# Spatial transfer function of developer microloading

Microloading is the local depletion of a developer by the resist that it dissolves. This page derives how strongly a consumption pattern of a given period depletes the developer at the resist surface, and then applies the result to a line-space array.

## Premises, conventions and model data

The developer forms a stagnant layer $0\le z\le d$. The resist surface is the flat plane $z=0$, and the concentration at the top is fixed, $c(x,d)=c_0$. One solute is consumed. It moves by diffusion with a constant coefficient $D$ and does not react inside the layer. Nothing varies along $y$, the direction of the lines.

The consumption flux $J(x)$ is the amount of solute taken up by the resist per area and time, counted positive towards the resist. Fick's law gives the flux along $+z$ as $-D\,\partial c/\partial z$, so the surface condition is $D\,\partial c/\partial z=J$ at $z=0$. With the depletion $u=c_0-c$, the steady problem becomes

$$\nabla^2u=0,\qquad u(x,d)=0,\qquad -D\,\frac{\partial u}{\partial z}\Big|_{z=0}=J(x).$$

The surface depletion is $u_s(x)=u(x,0)$. A pattern of period $\Lambda$ has the wavenumber $q=2\pi/\Lambda$.

The setting is an EUV line-space array with a pitch of 100 nm under a layer of thickness 20 µm. The other data are assumed parameters of a model developer and resist:

| Assumed parameter | Value |
|---|---|
| diffusion coefficient $D$ | 10⁻⁵ cm²/s |
| top concentration $c_0$ | 250 mol/m³ |
| recession rate $v$ of a dissolving space | 20 nm/s |
| density $n_s$ of consuming sites in the resist | 5000 mol/m³ |

Each site consumes one solute particle. A dissolving space therefore draws the flux $J_a=vn_s$, which is 1.00 × 10⁻⁴ mol/(m² s). The recession sets this flux, while the surface stays at $z=0$ in the model.

## Problem 1: Uniform load

**Problem.** Find the steady depletion for a uniform flux $J_0$. Evaluate it at the surface for $J_0=J_a/2$, the mean flux of an array whose spaces fill half of the pitch.

**Solution.** Without dependence on $x$, Laplace's equation reads $u''(z)=0$, so $u$ is linear in $z$. The condition $u(d)=0$ gives $u=B(d-z)$, and the surface condition gives $DB=J_0$. Hence

$$u(z)=\frac{J_0(d-z)}{D},\qquad u_s=\frac{J_0d}{D}.$$

For the model data, $u_s$ is 1 mol/m³. Divided by $c_0$, this is 0.00400. The factor $d/D$ is the response to a uniform load, and the next problem generalises it to a periodic one.

## Problem 2: Periodic load

**Problem.** Replace the uniform flux by its periodic part $J_1\cos qx$ with $q>0$. Find the steady depletion in the layer and at the surface, and show that it is unique among solutions with the period of the load.

**Solution.** The problem is linear, so the uniform and the periodic parts of the flux can be treated separately and their depletions added. A negative value of $J_1\cos qx$ then means a flux below the mean.

Insert $u=A(z)\cos qx$ into Laplace's equation. It becomes $A''=q^2A$. The solutions that vanish at $z=d$ are

$$A(z)=B\sinh[q(d-z)].$$

Their slope at the surface is $A'(0)=-Bq\cosh qd$. The surface condition $-DA'(0)=J_1$ then fixes $B=J_1/(Dq\cosh qd)$, and

$$u(x,z)=\frac{J_1}{Dq}\,\frac{\sinh[q(d-z)]}{\cosh qd}\,\cos qx .$$

At $z=0$ this gives the transfer function $H(q)$ from consumption flux to surface depletion:

$$\boxed{\,u_s(x)=H(q)\,J_1\cos qx,\qquad H(q)=\frac{\tanh qd}{Dq}\,}$$

Since $H>0$, the depletion is in phase with the consumption. The concentration itself carries the opposite sign, $c_s=c_0-u_s$.

For uniqueness, let $w$ be the difference of two solutions. It satisfies $\nabla^2w=0$, $w=0$ at the top and $\partial w/\partial z=0$ at the surface. Green's identity turns the integral of $|\nabla w|^2$ over one period into a boundary integral of $w$ times its normal derivative. The two side walls cancel by periodicity, and the top and bottom contribute zero. So $\nabla w=0$, and $w$ is a constant that vanishes at the top.

## Problem 3: Long and short periods

**Problem.** Compare $H(q)$ with the uniform response $d/D$. Find both limits, show that the response falls monotonically with $q$, and find the period at which it has dropped to one half.

**Solution.** Set $Q=qd$. The relative response is

$$M(Q)=\frac{H(q)}{d/D}=\frac{\tanh Q}{Q}.$$

*Long periods.* From $\tanh Q=Q-Q^3/3+\dots$ follows $M=1-Q^2/3+\dots$. As $Q\to0$, the result of Problem 1 returns.

*Short periods.* As $Q\to\infty$, $\tanh Q\to1$ and $H\to1/(Dq)$. The thickness drops out. The relative shortfall of $H$ from $1/(Dq)$ is

$$1-\tanh Q=\frac{2}{e^{2Q}+1}<2e^{-2Q}.$$

*Monotonic fall.* Differentiation gives

$$\frac{dM}{dQ}=\frac{2Q-\sinh 2Q}{2Q^2\cosh^2Q}.$$

For $Q>0$, $\sinh 2Q>2Q$, so the derivative is negative. The layer is thus a low-pass filter for the load.

*Half response.* The equation $\tanh Q=Q/2$ has the positive root $Q_h=$ 1.915. The corresponding period is $\Lambda_h=2\pi d/Q_h$, or 3.28 times the layer thickness. For the layer of the setting it is 65.6 µm.

How does the response pass from the short-period form to that of a uniform load? The plot shows $M$ against the period $\Lambda$ for a layer thickness of 20 µm, together with the short-period form $1/(qd)$. Up to about $\Lambda_h$ the full result stays close to this form, and at longer periods it levels off towards the value 1 of the uniform load.

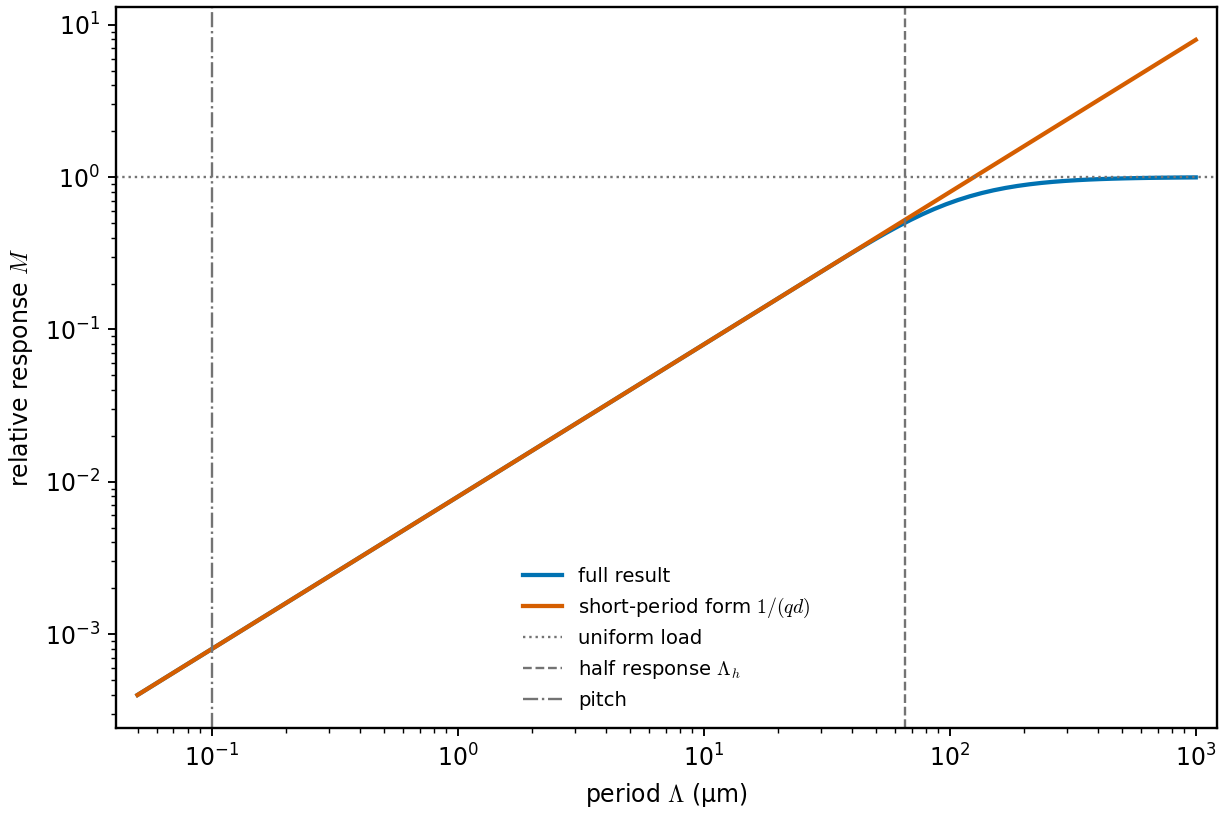

## Problem 4: Approach to the steady state

**Problem.** The layer starts at $c=c_0$ everywhere. At $t=0$ the flux $J_1\cos qx$ is switched on and then held. Find the surface depletion as a function of time and bound its distance from the steady value.

**Solution.** Write the depletion as the steady solution minus a transient. The transient obeys the diffusion equation, vanishes at $z=d$ and has zero slope at $z=0$. Its modes are

$$\cos(k_nz)\cos qx,\qquad k_n=\frac{(n-\tfrac12)\pi}{d},\qquad n=1,2,\dots$$

Inserting a mode into the diffusion equation gives the decay rate $D(q^2+k_n^2)$.

At $t=0$ the transient must equal the steady profile $A(z)\cos qx$, so $A$ is needed as a series in $\cos k_nz$. Let $I_n=\int_0^dA\cos k_nz\,dz$. Multiply $A''=q^2A$ by $\cos k_nz$ and integrate by parts twice:

$$\big[A'\cos k_nz+k_nA\sin k_nz\big]_0^d-k_n^2I_n=q^2I_n .$$

At the top, $\cos k_nd=0$ and $A(d)=0$. At the surface the sine vanishes and $A'(0)=-J_1/D$. The bracket is therefore $J_1/D$, and

$$I_n=\frac{J_1}{D(q^2+k_n^2)}.$$

Since $\int_0^d\cos^2k_nz\,dz=d/2$, the series coefficients are $2I_n/d$. The even continuation of $A$ about $z=0$ is continuous and piecewise smooth, so the series converges to $A(0)$ at the surface. This yields a second form of the transfer function,

$$H(q)=\frac{2}{Dd}\sum_{n=1}^{\infty}\frac{1}{q^2+k_n^2},$$

and the surface amplitude at time $t$:

$$\frac{u_s\text{ amplitude}}{J_1}=\frac{2}{Dd}\sum_{n=1}^{\infty}\frac{1-e^{-D(q^2+k_n^2)t}}{q^2+k_n^2}.$$

The mode $n=1$ decays most slowly. Replacing each exponential by this slowest one shows that the missing fraction of the steady amplitude is at most $e^{-t/\tau}$, with

$$\tau(q)=\frac{1}{D\,[q^2+\pi^2/(4d^2)]}.$$

The derivation also holds for $q=0$. In the model, $\tau(0)$ is 0.162 s, whereas $\tau$ at the period of the pitch is 2.53 × 10⁻⁷ s. During $\tau(0)$ a dissolving space would recede by 3.24 nm, less than a twentieth of the pitch.

## Problem 5: Response in real space and the edge of a block

**Problem.** Find the kernel $G(x)$ for which $u_s(x)=\int_{-\infty}^{\infty}G(x-x')J(x')\,dx'$. Use it for a block that consumes $J_0$ at $x>0$ and nothing at $x<0$.

**Solution.** For $J=J_1\cos qx$ and an even kernel, the convolution gives $J_1\cos qx$ times $\int G(s)\cos qs\,ds$. This integral must equal $H(q)$. Each term of the series in Problem 4 is such an integral:

$$\int_{-\infty}^{\infty}\frac{e^{-k|s|}}{2k}\cos qs\,ds=\frac{1}{q^2+k^2}.$$

All kernel terms are positive and their integrals have a finite sum, so summation and integration may be exchanged. Hence

$$G(x)=\frac{1}{Dd}\sum_{n=1}^{\infty}\frac{e^{-k_n|x|}}{k_n}
=\frac{2}{\pi D}\sum_{m=0}^{\infty}\frac{e^{-(2m+1)\pi|x|/(2d)}}{2m+1}.$$

The last sum is the series of $\operatorname{artanh}$ at $e^{-\pi|x|/(2d)}$. Therefore

$$G(x)=\frac{1}{\pi D}\ln\coth\frac{\pi|x|}{4d}.$$

At a distance $X\ge0$ inside the block, the depletion is the full integral $J_0d/D$ minus the part that the missing load at $x<0$ would have supplied:

$$u_s(X)=\frac{J_0d}{D}\,[1-S(X/d)],\qquad
S(\xi)=\frac{4}{\pi^2}\sum_{m=0}^{\infty}\frac{e^{-(2m+1)\pi\xi/2}}{(2m+1)^2}.$$

The sum of the inverse odd squares is $\pi^2/8$, so $S(0)=1/2$: the edge carries half of the interior depletion. One layer thickness inside the edge, the relative shortfall $S(1)$ is 0.0847. The thickness $d$ thus sets the width of the edge zone.

## Problem 6: Consumption that depends on the local concentration

**Problem.** Let the flux be proportional to the surface concentration, $J=k(x)c_s(x)$, with $k=k_0+k_1\cos qx$ and $|k_1|\ll k_0$. Find the flux modulation to first order in $k_1$.

**Solution.** Write $c_s=\bar c-u_1\cos qx$, where $u_1$ is of first order. The uniform part of the flux is $k_0\bar c$, and Problem 1 gives $\bar c=c_0-k_0\bar c\,d/D$. Hence

$$\bar c=\frac{c_0}{1+k_0d/D}.$$

The part of the flux proportional to $\cos qx$ is $J_1=k_1\bar c-k_0u_1$. Problem 2 gives $u_1=H(q)J_1$. Eliminating $u_1$ yields

$$J_1=\frac{k_1\bar c}{1+k_0H(q)},\qquad u_1=\frac{k_1\bar c\,H(q)}{1+k_0H(q)}.$$

The periodic part of the depletion reduces the flux modulation below $k_1\bar c$ by the fraction $k_0H/(1+k_0H)$. By Problem 3 this fraction falls as the period becomes shorter.

As an example, take a weakly modulated film with the mean flux $k_0\bar c=J_a/2$. For a period of 1 mm the reduction is 0.00398. For the period of the pitch it is 3.20 × 10⁻⁶. The same kinetics therefore leaves the fine modulation closer to the value $k_1\bar c$ set by the mean concentration.

## Problem 7: Harmonics of a line-space array

**Problem.** An array of pitch $p$ consumes the flux $J_a$ in spaces of width $p/2$ and nothing on the lines between them. Find the difference $\Delta$ between the surface depletion at the centre of a space and at the centre of a line, for $d\gg p$.

**Solution.** Put $x=0$ at the centre of a space and let $q_1=2\pi/p$. The Fourier series of the flux is

$$J(x)=\frac{J_a}{2}+\sum_{n=1}^{\infty}J_n\cos nq_1x,\qquad
J_n=\frac2p\int_{-p/4}^{p/4}J_a\cos nq_1x\,dx=\frac{2J_a}{n\pi}\sin\frac{n\pi}{2}.$$

Even harmonics vanish. Each odd harmonic is multiplied by its own value $H(nq_1)$. At the centre of a line, $\cos(nq_1p/2)=-1$ for odd $n$, so every odd harmonic contributes twice to the difference:

$$\Delta=\frac{4J_a}{\pi Dq_1}\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2}\tanh[(2k+1)q_1d].$$

Replace each $\tanh$ by 1. By the bound of Problem 3 and the sum $\pi^2/8$, this changes the sum by less than $(\pi^2/4)e^{-2q_1d}$. What remains is Catalan's constant,

$$K=\sum_{k=0}^{\infty}\frac{(-1)^k}{(2k+1)^2}=\int_0^1\frac{\arctan s}{s}\,ds,$$

with the value 0.91597. Inserting $q_1=2\pi/p$ gives

$$\Delta=\frac{2K}{\pi^2}\,\frac{J_ap}{D}.$$

Divided by the mean depletion $\bar u=J_ad/(2D)$, this becomes

$$\frac{\Delta}{\bar u}=\frac{4K}{\pi^2}\,\frac pd .$$

Both the flux and the diffusion coefficient cancel. At the line edges, $x=\pm p/4$, all odd harmonics vanish. The edges therefore sit at the mean depletion, and the centre of a space lies $\Delta/2$ above it.

Tone reversal exchanges the dissolving and the remaining regions. With the same $J_a$, the flux becomes $J_a-J(x)$. Its mean is unchanged and all its harmonics change sign, so $|\Delta|$ and $\bar u$ stay the same.

## Problem 8: The EUV array under its developer layer

**Problem.** Apply the results to the array of the setting, with equal lines and spaces. How large is the depletion pattern at the pitch compared with the mean depletion and with the variation near the edge of the array? What does it do to a recession rate proportional to the surface concentration?

**Solution.** The fundamental has $q_1d=2\pi d/p$, which is 1257. The base-ten logarithm of the error bound $(\pi^2/4)e^{-2q_1d}$ is −1091, so the short-period form applies. The steps of Problems 1, 2, 5 and 7 give:

| Quantity | Formula | Value |
|---|---|---|
| uniform response | $d/D$ | 20000 s/m |
| response at the pitch | $H(q_1)$ | 15.9 s/m |
| relative response | $\tanh(q_1d)/(q_1d)$ | 7.96 × 10⁻⁴ |
| mean depletion | $\bar u=J_ad/(2D)$ | 1 mol/m³ |
| amplitude of the fundamental | $2J_aH(q_1)/\pi$ | 0.00101 mol/m³ |
| space centre minus line centre | $\Delta$ | 0.00186 mol/m³ |
| relative difference | $\Delta/\bar u$ | 0.00186 |

The last ratio follows from the pitch and the thickness alone, for the stated geometry. The concentrations depend on the assumed parameters and belong to the model.

*Edge of the array.* The mean flux $J_a/2$ acts as the block load of Problem 5. One layer thickness inside the edge, which is 200 pitches, its depletion is still $S(1)\bar u$ below the interior value. This shortfall is 45.6 times $\Delta$. In this array, the surface depletion thus varies more across the edge zone than within a pitch.

*Recession rate.* Use the depletion found for uniform flux in each space as the first iterate. The concentration is $c_0-\bar u$ at a line edge and lower by $\Delta/2$ at the centre of the space. A rate proportional to concentration is then lower at the centre by the fraction

$$\frac{\Delta/2}{c_0-\bar u},$$

which is 3.73 × 10⁻⁶ in the model. The mean depletion lowers the rate at the line edge by the fraction $\bar u/c_0$, or 0.00400, relative to an undepleted developer. The layer passes the mean load of the array to the surface concentration in full and attenuates the fundamental of the line pattern by the factor $\tanh(q_1d)/(q_1d)$.